# Conductance of a tapered line by horizontal slices

## Result

A straight metal line has length $L$ and height $h$. Its width varies linearly with height, from $w_b$ at the bottom to $w_t$ at the top. At a height where the width is $w$, the local resistivity is

$$\rho(w)=\rho_0\left(1+\frac{c}{w}\right),$$

where the resistivity $\rho_0>0$ and the length $c>0$ are assumed parameters of the model. The conductance $G$ between the two end faces then obeys

$$GL=\frac{h}{\rho_0\,(w_t-w_b)}\left[\frac{w^2}{2}-c\,w+c^2\ln(w+c)\right]_{w_b}^{w_t}. \tag{1}$$

At fixed height and fixed mean width, taper raises this conductance, and more taper raises it further.

Two derivations follow. The first solves for the electric field at a given voltage and integrates over slices in closed form. The second minimises the Joule heat at a given current and evaluates the cross-section integral by a series of moments.

## Conventions

The $x$ axis runs along the line, $y$ across it and $z$ upwards, with $z=0$ at the bottom and $z=h$ at the top. All widths are widths of conducting metal. The end faces $x=0$ and $x=L$ are equipotentials, and no current leaves through the sidewalls, the bottom or the top. The width profile is

$$w(z)=w_b+(w_t-w_b)\frac{z}{h},\qquad w_b>0,\quad w_t>0.$$

Three abbreviations are used throughout:

$$m=\frac{w_t+w_b}{2},\qquad \delta=\frac{w_t-w_b}{2},\qquad a=m+c.$$

Here $m$ is the mean width and $\delta$ is the signed half-difference of the widths. It is negative for a line that is narrower at the top. Since both widths are positive, $|\delta|<m<a$.

The cross-section has area $mh$ whatever the value of $\delta$. A comparison at fixed $m$ and $h$ is therefore a comparison at fixed metal area. The reference is the rectangular line of width $m$, with conductance $G_\square$.

The logarithm in (1) is to be read as a difference between the two limits, $\ln[(w_t+c)/(w_b+c)]$, whose argument has no unit.

## Derivation 1: field, slices and a closed integral

### Step 1. The current does not cross between slices

Apply a voltage $V$ between the end faces and try the potential

$$\phi=V\left(1-\frac{x}{L}\right).$$

The field is $E_x=V/L$ everywhere, and Ohm's law gives the current density

$$J_x=\frac{V}{L\,\rho(w(z))},\qquad J_y=J_z=0.$$

This trial meets every condition of the problem:

- The potential takes the required constant values on the two end faces.
- $J_x$ does not depend on $x$, so the divergence of the current density is zero.
- The normals of the sidewalls, bottom and top are perpendicular to $x$, so no current leaves through them. This holds for tilted sidewalls too.

The resistivity is positive and bounded, because $w$ stays between two positive widths. The conduction problem then has one solution, and the trial is that solution. The slices at different heights carry current side by side under the same voltage: they are conductors in parallel.

### Step 2. Add the slices

A slice of thickness $dz$ has cross-section $w\,dz$ and length $L$. Its conductance is

$$dG=\frac{w\,dz}{\rho(w)\,L}.$$

Parallel conductances add, so

$$GL=\int_0^h\frac{w}{\rho(w)}\,dz=\frac{1}{\rho_0}\int_0^h f(w(z))\,dz,\qquad f(w)=\frac{w}{1+c/w}=\frac{w^2}{w+c}.$$

One factor of $w$ in $f$ comes from the area of the slice. The other comes from the width dependence of its resistivity.

### Step 3. Change the variable from height to width

For $w_t\ne w_b$ the profile gives $dz=h\,dw/(w_t-w_b)$. The limits $z=0$ and $z=h$ become $w_b$ and $w_t$, in this order:

$$GL=\frac{h}{\rho_0(w_t-w_b)}\int_{w_b}^{w_t}\frac{w^2}{w+c}\,dw.$$

If the line is narrower at the top, the integral and the denominator are both negative, and their quotient is positive.

### Step 4. Integrate

Since $w^2=(w-c)(w+c)+c^2$, division by $w+c$ gives

$$\frac{w^2}{w+c}=w-c+\frac{c^2}{w+c}.$$

The three terms integrate to $w^2/2$, $-cw$ and $c^2\ln(w+c)$. Inserting the limits gives (1).

### Step 5. The effect of taper

Pair the slice of width $m+t$ with the slice of width $m-t$, where $0<t\le|\delta|$. The linear profile gives each such pair the same thickness. Compare the pair with two slices of width $m$. The terms $w-c$ of the decomposition cancel, which leaves

$$f(m+t)+f(m-t)-2f(m)=c^2\left[\frac{1}{a+t}+\frac{1}{a-t}-\frac{2}{a}\right]=\frac{2c^2t^2}{a\,(a^2-t^2)}>0.$$

The wide slice gains more conductance than the narrow slice loses. Averaging half of this excess over all pairs gives the gain of the whole line:

$$GL-G_\square L=\frac{h}{\rho_0}\,\frac{1}{|\delta|}\int_0^{|\delta|}\frac{c^2t^2}{a\,(a^2-t^2)}\,dt>0.$$

The integrand increases with $t$, so its average over the interval from $0$ to $|\delta|$ increases with $|\delta|$. At fixed $m$, $h$, $c$ and $\rho_0$, more taper means more conductance. This completes the first derivation.

## Derivation 2: least Joule heat and a series of moments

### Step 1. Resistance as a minimum

Now fix the total current $I$ instead of the voltage. Thomson's principle applies to an ohmic conductor with equipotential electrodes and otherwise insulated surfaces. Consider all current densities $\mathbf J$ that have zero divergence, do not cross the insulated surfaces and carry the total current $I$. Among them, the actual one produces the least Joule heat

$$P[\mathbf J]=\int\rho\,|\mathbf J|^2\,dV,$$

and the minimum equals $I^2/G$.

### Step 2. A lower bound that is reached

Every cross-section carries the current $I$. Integrating $J_x$ over the volume therefore gives $IL$. Write $J_x=(\sqrt{\rho}\,J_x)(1/\sqrt{\rho})$ and use the Cauchy–Schwarz inequality:

$$(IL)^2\le\int\rho J_x^2\,dV\int\frac{dV}{\rho}\le P[\mathbf J]\;L\,S,\qquad S=\int\frac{dA}{\rho}.$$

The integral $S$ runs over the cross-section. It follows that

$$P[\mathbf J]\ge\frac{I^2L}{S}.$$

The density $J_x=I/(\rho S)$ with $J_y=J_z=0$ is an admissible competitor. It carries the current $I$, and its heat is

$$L\int\rho\,\frac{I^2}{\rho^2S^2}\,dA=\frac{I^2L}{S}.$$

The bound is reached, so $I^2/G=I^2L/S$ and

$$GL=S.$$

No potential had to be found for this step.

### Step 3. The effect of taper from one trial current

The minimum principle settles the direction of the taper effect before $S$ is evaluated. Take the uniform current density $J_x=I/(mh)$ as a competitor. Its heat is

$$P_{\rm u}=\frac{I^2L}{(mh)^2}\int\rho\,dA .$$

The integral is simple, because $w\rho(w)=\rho_0(w+c)$ is linear in $w$:

$$\int\rho\,dA=\int_0^h\rho_0\,(w+c)\,dz=\rho_0h\,(m+c).$$

Hence

$$\frac{P_{\rm u}}{I^2}=\frac{\rho_0L\,(m+c)}{h\,m^2}=\frac{1}{G_\square},$$

which is the resistance of the rectangular line of width $m$. The actual current in the tapered line produces no more heat than this competitor, so $1/G\le1/G_\square$. Equality in the Cauchy–Schwarz step requires $\rho J_x$ to be constant. With uniform $J_x$ this fails as soon as the width varies, since $c>0$. For $\delta\ne0$ the inequality is strict, and $G>G_\square$.

The same calculation exposes a trap. The area-averaged resistivity of the tapered line is $\rho_0(m+c)/m=\rho(m)$. Whoever inserts this average into $\rho L/(mh)$ recovers the rectangular line and loses the taper effect.

### Step 4. Expand in moments

To evaluate $S$, let $z=h(1+u)/2$ with $-1\le u\le1$. Then $w=m+\delta u$ and $w+c=a(1+su)$, with

$$s=\frac{\delta}{a},\qquad |s|<1.$$

Let angle brackets denote the average over $u$, that is, half the integral from $-1$ to $1$. The cross-section integral becomes

$$S=\frac{h}{\rho_0}\,F,\qquad F=\left\langle\frac{(m+\delta u)^2}{a(1+su)}\right\rangle.$$

Expand $1/(1+su)=\sum_{n\ge0}(-s)^nu^n$. Since $|su|\le|s|<1$, the series converges uniformly and may be averaged term by term. The moments are $\langle u^{2k}\rangle=1/(2k+1)$, and odd moments vanish.

Two sums are needed:

$$q=\sum_{k\ge0}\frac{s^{2k}}{2k+1}=\frac{\operatorname{artanh}s}{s},\qquad \sum_{k\ge0}\frac{s^{2k}}{2k+3}=\frac{q-1}{s^2}.$$

The second follows from the first by removing the term $k=0$ and dividing by $s^2$. For $s=0$ the first sum gives $q=1$.

The three parts of the squared numerator now contribute as follows, with $\delta/s=a$:

- The term $m^2$ selects even $n$ and gives $m^2q$.
- The term $2m\delta u$ selects odd $n$ and gives $-2m\delta s\,(q-1)/s^2=-2ma(q-1)$.
- The term $\delta^2u^2$ selects even $n$ and gives $\delta^2(q-1)/s^2=a^2(q-1)$.

Their sum, divided by $a$, is

$$F=\frac{(m-a)^2q+2ma-a^2}{a}.$$

Since $m-a=-c$ and $2m-a=m-c$,

$$F=m-c+\frac{c^2}{a}\,q,\qquad GL=\frac{h}{\rho_0}\left[m-c+\frac{c^2}{a}\,\frac{\operatorname{artanh}s}{s}\right]. \tag{2}$$

### Step 5. Return to the two widths

The inverse hyperbolic tangent is a logarithm:

$$\operatorname{artanh}s=\frac12\ln\frac{a+\delta}{a-\delta}=\frac12\ln\frac{w_t+c}{w_b+c}.$$

With $as=\delta=(w_t-w_b)/2$, the last term of $F$ is

$$\frac{c^2}{a}\,\frac{\operatorname{artanh}s}{s}=\frac{c^2}{w_t-w_b}\ln\frac{w_t+c}{w_b+c}.$$

The first two terms are

$$m-c=\frac{1}{w_t-w_b}\left[\frac{w_t^2-w_b^2}{2}-c\,(w_t-w_b)\right].$$

Adding them and multiplying by $h/\rho_0$ gives (1). This completes the second derivation.

## Consequences of the moment form

**Equal widths.** Form (1) becomes $0/0$ at $w_t=w_b$. Form (2) has the limit $q\to1$ there and gives $GL=hm^2/[\rho_0(m+c)]$, the rectangular line.

**Upside down.** The function $q$ is even in $s$. Exchanging the top and bottom widths leaves the conductance unchanged.

**Size of the gain.** Dividing (2) by the rectangular value gives the relative gain

$$\Gamma=\frac{G}{G_\square}-1=\frac{c^2}{m^2}\,(q-1).$$

All terms of $q-1=s^2/3+s^4/5+\dots$ are positive for $s\ne0$. Replacing each denominator by 3 produces a geometric series that is larger. Therefore

$$\frac{c^2\delta^2}{3m^2a^2}<\Gamma<\frac{c^2\delta^2}{3m^2(a^2-\delta^2)}.$$

**A ceiling without material parameters.** Since $a^2-\delta^2=c^2+2mc+m^2-\delta^2>c^2$, the upper bound implies

$$\Gamma<\frac{\delta^2}{3m^2}.$$

Both bounds on $\Gamma$ tend to this ceiling as $c\to\infty$ at fixed widths. The ceiling needs the two widths and the form of $\rho(w)$, but no value of $\rho_0$ or $c$.

**Equivalent width.** A rectangular line of the same height, length and conductance has the width $w_{\rm eq}$ that solves $w_{\rm eq}^2/(w_{\rm eq}+c)=F$. The positive root is

$$w_{\rm eq}=\frac{F+\sqrt{F^2+4Fc}}{2}.$$

## Worked line

The example is a model metal line with the widths set for a subtractively patterned ruthenium line: 10 nm at the top and 14 nm at the bottom. The height is 30 nm and the length is 1000 nm. The assumed parameters are $\rho_0=$ 100 Ω nm and $c=$ 10 nm. The resistances below are those of this model, not measured properties of ruthenium.

The mean width is 12.0 nm and $\delta$ is -2.0 nm. The square bracket of (1), taken from bottom to top, is −26.23 nm². Its negative sign cancels against $w_t-w_b$.

| Quantity | Tapered line | Rectangular line of equal mean width |
|---|---|---|
| $GL$ in nm/Ω | 1.9674 | 1.9636 |
| Resistance in Ω | 508.28 | 509.26 |

The relative gain in conductance is 0.192 %. The ceiling $\delta^2/(3m^2)$ for these two widths is 0.926 %, whatever the values of $\rho_0$ and $c$. The equivalent width is 12.016 nm.

How much can taper raise the conductance when $c$ is uncertain? The plot shows the relative gain $\Gamma$ against $|\delta|$ at a fixed mean width of 12.0 nm, for $c=$ 10 nm, 30 nm and 100 nm, together with the ceiling $\delta^2/(3m^2)$. Each curve rises with taper, and a larger $c$ brings it closer to the ceiling, which it stays below.

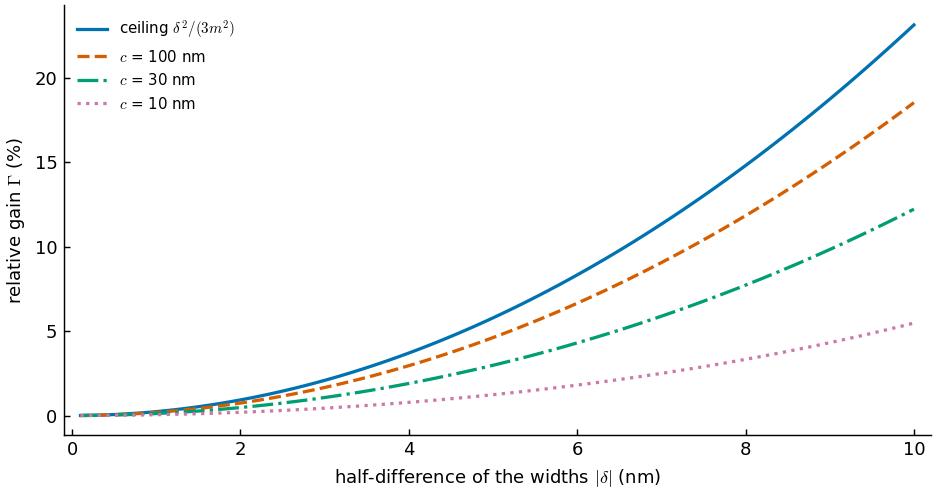

Keeping the mean width, the height and the assumed parameters, but increasing the taper, gives:

| Top width in nm | Bottom width in nm | Relative gain in % |
|---|---|---|
| 10.0 | 14.0 | 0.192 |
| 8.0 | 16.0 | 0.781 |
| 6.0 | 18.0 | 1.80 |

## What each route assumes

### Shared premises

Both routes use the same physical model:

- The metal is ohmic, with a scalar local resistivity $\rho_0(1+c/w)$ that depends on the width at the same height and on nothing else.
- The parameters $\rho_0$ and $c$ are the same at all heights.
- The width is linear in height, positive throughout and constant along the length.
- The end faces are equipotentials, and all other surfaces are insulated.

The agreement of the two routes checks the mathematics that leads from these premises to (1). It does not test the resistivity law, because both routes take that law as input.

### Derivation 1

This route fixes the voltage. It assumes that the conduction problem has a unique solution, which permits the uniform field to be identified as the actual field. It needs the resistivity to be independent of $x$: otherwise the trial current density would have a nonzero divergence. The change of variable needs $w_t\ne w_b$, and equal widths are reached as a limit. The taper argument needs the linear profile, which gives paired slices equal thickness.

### Derivation 2

This route fixes the current. It assumes Thomson's principle in place of a solution for the field. The lower bound uses the same resistivity profile in every cross-section, so that the volume integral of $1/\rho$ equals $LS$. The series needs $|s|<1$, which follows from positive widths and $c>0$, and it includes equal widths directly. The taper argument of its Step 3 uses the linearity of $w\rho(w)$ in $w$ and the mean of the width over height. It therefore also holds for a nonlinear width profile with the same mean, whereas the closed forms (1) and (2) require the linear profile.